Dear colleague,

Take your interposer line, 2000 nm wide and midway between ground planes 6000 nm apart. Change one thing at a time:

A. the line is made twice as wide;
B. the planes are moved twice as far apart, with the line still midway;
C. the dielectric above the plane of the line is replaced by an air gap;
D. the whole cross-section is shrunk to half size.

Which way does the capacitance per length C/L move, and how far? I suggest we predict first and calculate afterwards.

THE MODEL

The copper is an equipotential strip of zero thickness, width w and unlimited length. The planes are infinite, grounded and a distance b apart. The polyimide is represented by a uniform, isotropic dielectric of permittivity ε = εr ε₀, with an assumed εr = 3.2. The air gap is given permittivity ε₀. C is the capacitance between the strip and the two planes joined together. The numbers below belong to this model.

THE RESULT WE NEED

Put the strip on y = 0, |x| < w/2, and the planes at y = ±b/2. Mirror symmetry makes ∂φ/∂y vanish on y = 0 beside the strip, so the upper half can be solved alone, with an insulating boundary there.

With z = x + iy, the map t = tanh(πz/b) takes this half to the upper half of the t plane. The line y = 0 becomes −1 < t < 1. On the upper plane, tanh(πx/b + iπ/2) = coth(πx/b), so that plane becomes |t| > 1. The strip becomes |t| < k, with

k = tanh(πw/(2b)),  k′ = √(1 − k²) = sech(πw/(2b)).

Next set s = t/k and map once more:

ζ = ∫₀ˢ ds₁ / √[(1 − s₁²)(1 − k²s₁²)].

This takes the half-plane to a rectangle. The strip is its bottom side, of length K(k) + K(k), where

K(k) = ∫₀^(π/2) dθ / √(1 − k² sin²θ),

and k is the modulus. The insulating parts, 1 < |s| < 1/k, become the vertical sides. Their height is

∫₁^(1/k) ds / √[(s² − 1)(1 − k²s²)] = K(k′),

as the substitution s² = cos²θ + sin²θ/k² shows. The grounded plane is the top side.

A conformal map leaves the two-dimensional field energy per length unchanged, and hence the capacitance per length. The rectangle is a parallel-plate capacitor without edge fields, worth 2εK(k)/K(k′). The lower half adds the same amount:

C/L = 4ε K(k)/K(k′).

For a wide strip k′ → 0. Then K(k) − ln(4/k′) → 0, k′ approaches 2 exp(−πw/(2b)), and K(k′) − π/2 vanishes as k′², faster than K(k) grows. Therefore

C/L → 4ε [w/b + (2/π) ln 2].

The first term is the two parallel-plate capacitances, and the second is the contribution of the edges.

PREDICTION BY REASONING

A. C/L rises, but by less than a factor of two. Regard the wide strip as two strips of width w, side by side. Let φ₁ and φ₂ be the potentials when each is alone and held at V, and φ the potential when both are present at V. On the joined strip φ₁ + φ₂ is at least V, and on the planes it is zero. By the maximum principle φ₁ + φ₂ therefore exceeds φ in between. The field at the planes, and with it the induced charge, is larger for the sum, so C(2w) is less than twice C(w). The same principle gives φ > φ₁, so C(2w) > C(w).

For a size, borrow the wide-strip form as an estimate. Doubling w doubles w/b and leaves the edge term alone. The estimated factor is

[2w/b + (2/π) ln 2] / [w/b + (2/π) ln 2] = 1.43.

B. C/L falls, but stays above half its old value. The result contains w and b through w/b alone, so doubling b acts like halving w. The argument under A, applied to a strip of half the width, gives the bounds. The wide-strip form estimates the factor as 0.785.

C. C/L falls, and again stays above half. In the uniform dielectric no field crosses y = 0 beside the strip. The old potential thus still meets both conditions at the new interface: φ is continuous, and the normal displacement is zero on either side. The potential does not change. The charge on the lower face of the strip stays as it was, while that on the upper face falls by the factor 1/εr. Hence

C/L = 2(ε + ε₀) K(k)/K(k′),

and the factor is (1 + 1/εr)/2, whatever the ratio w/b.

D. C/L does not move, because w/b does not.

CALCULATION

For the line as it stands, k = 0.480 and K(k)/K(k′) = 0.764, so C/L = 86.6 pF/m. The wide-strip form would give 87.8 pF/m. The changes follow from the full formula:

A. Twice the width: C/L = 125 pF/m, a rise of 44.8 %.
B. Twice the plane spacing: C/L = 65.2 pF/m, a fall of 24.8 %.
C. Air gap above: C/L = 56.8 pF/m, a fall of 34.4 %.
D. Half size throughout: C/L = 86.6 pF/m, no change.

All four signs are as predicted, and A and B lie within their bounds. The calculated factors for A and B are 1.45 and 0.752, to be set beside the estimates 1.43 and 0.785.

The wide-strip form merges with the full formula as w/b grows, but stays too high for narrow strips. Both are plotted as C/L against w/b for εr = 3.2, together with the full result for an air gap above the line. Changes A and B move your line along the full curve to the marked ratios, whereas C drops it to the air-gap curve at the same w/b.

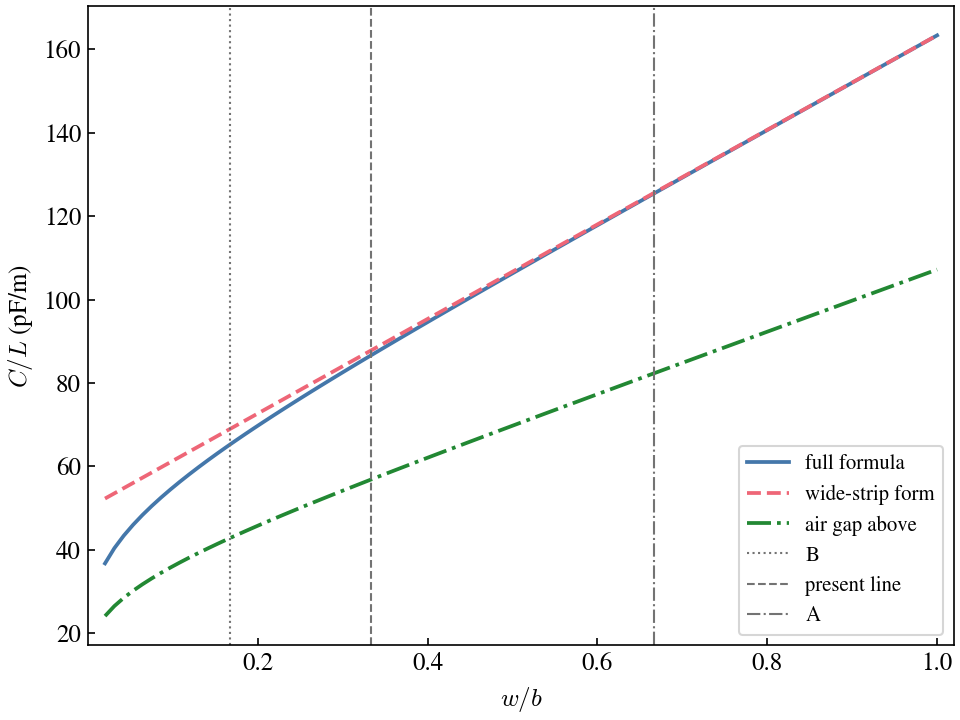

WHAT THIS MEANS FOR YOUR CHOICE

If you want a lower capacitance at fixed line width, the air gap does more here than doubling the plane spacing. That ranking depends on the assumed permittivity. Setting (1 + 1/εr)/2 equal to the factor found for B gives the break-even value εr = 1.98. Above it the air gap wins; below it the wider spacing wins. Since the factor for B depends on w/b, this break-even value belongs to your present ratio of width to spacing.